In an ultrasoft pseudopotential calculation the smooth orbitals don't carry all the charge, and an overlap operator $S$ accounts for the rest. The band equation becomes $H_k u = \varepsilon S_k u$, with $\langle u|S_k|u\rangle = 1$, and the electron velocity is

$$\langle v_k\rangle = \langle\partial_k H_k\rangle - \varepsilon\,\langle\partial_k S_k\rangle .$$

Moving the energy zero by $c$ means replacing $H$ by $H + cS$, which turns $\varepsilon$ into $\varepsilon + c$ and leaves the orbitals alone. The curves below were computed for a one-dimensional model crystal. Panels (a) and (b) use the original energy zero; panel (c) varies it for a single state.

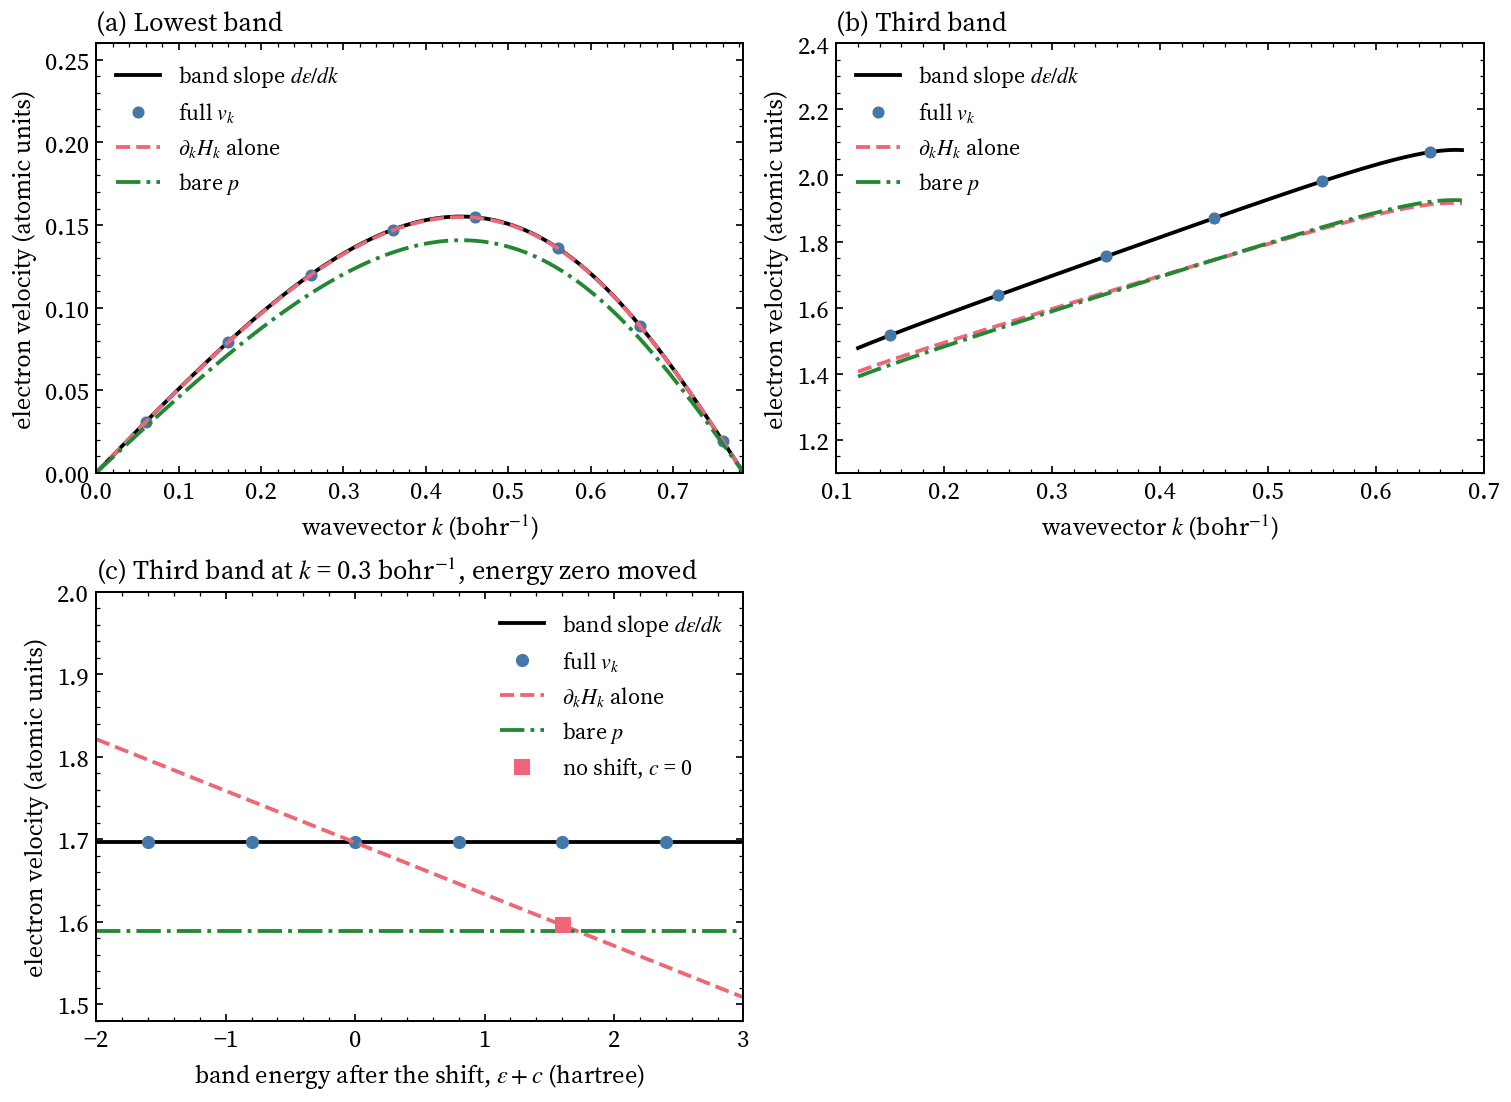

## Exercise

A code prints only $\langle\partial_k H_k\rangle$ as the velocity. Its user chooses one constant $c$ that makes the printed value exact for the third band at $k = 0.3$ bohr$^{-1}$, then keeps it for the whole band.

1. What is $c$?
2. With this $c$, how large is the error at $k = 0.6$ bohr$^{-1}$, and is the printed velocity too high or too low?

## Solution

**1. The shift.** In panel (c), the dashed line meets the black one where the shifted energy is zero, because the missing term is then multiplied by nothing. The square marks the unshifted state, at $\varepsilon \approx 1.6$ hartree. Hence $c \approx -1.6$ hartree.

**2. The error at $k = 0.6$.** Panel (c) doesn't cover this state, so its energy must come from panel (b). The black curve is $d\varepsilon/dk$, and the area beneath it is an energy difference. Between $k = 0.3$ and $0.6$ it is nearly straight, with a mid-height of about 1.87:

$$\Delta\varepsilon \approx 1.87 \times 0.3 \approx 0.56\ \text{hartree}.$$

The energy at $k = 0.6$ is therefore about $1.6 + 0.56 = 2.16$ hartree before the shift and 0.56 hartree after it.

At $k = 0.6$ in panel (b), the dashed curve lies about 0.15 below the black one. This gap equals $-\varepsilon\langle\partial_k S_k\rangle$ at the original zero, so

$$\langle\partial_k S_k\rangle \approx -\frac{0.15}{2.16} \approx -0.07 .$$

The shift doesn't alter this number; it alters only the energy multiplying it. The remaining gap is

$$0.15 \times \frac{0.56}{2.16} \approx 0.04 .$$

The printed velocity is still **too low, by about 0.04 atomic units**.

**What the setting does.** The slope of the dashed line in (c) is $\langle\partial_k S_k\rangle$ at $k = 0.3$. Measure it and compare it with the value just found: the two are close. The gap in (b) thus widens between these wavevectors mainly because the energy rises. A constant shift can cancel the error at a chosen energy, but the band moves away from that energy as $k$ changes. The full $v_k$ needs no such choice, as the blue points in (c) show.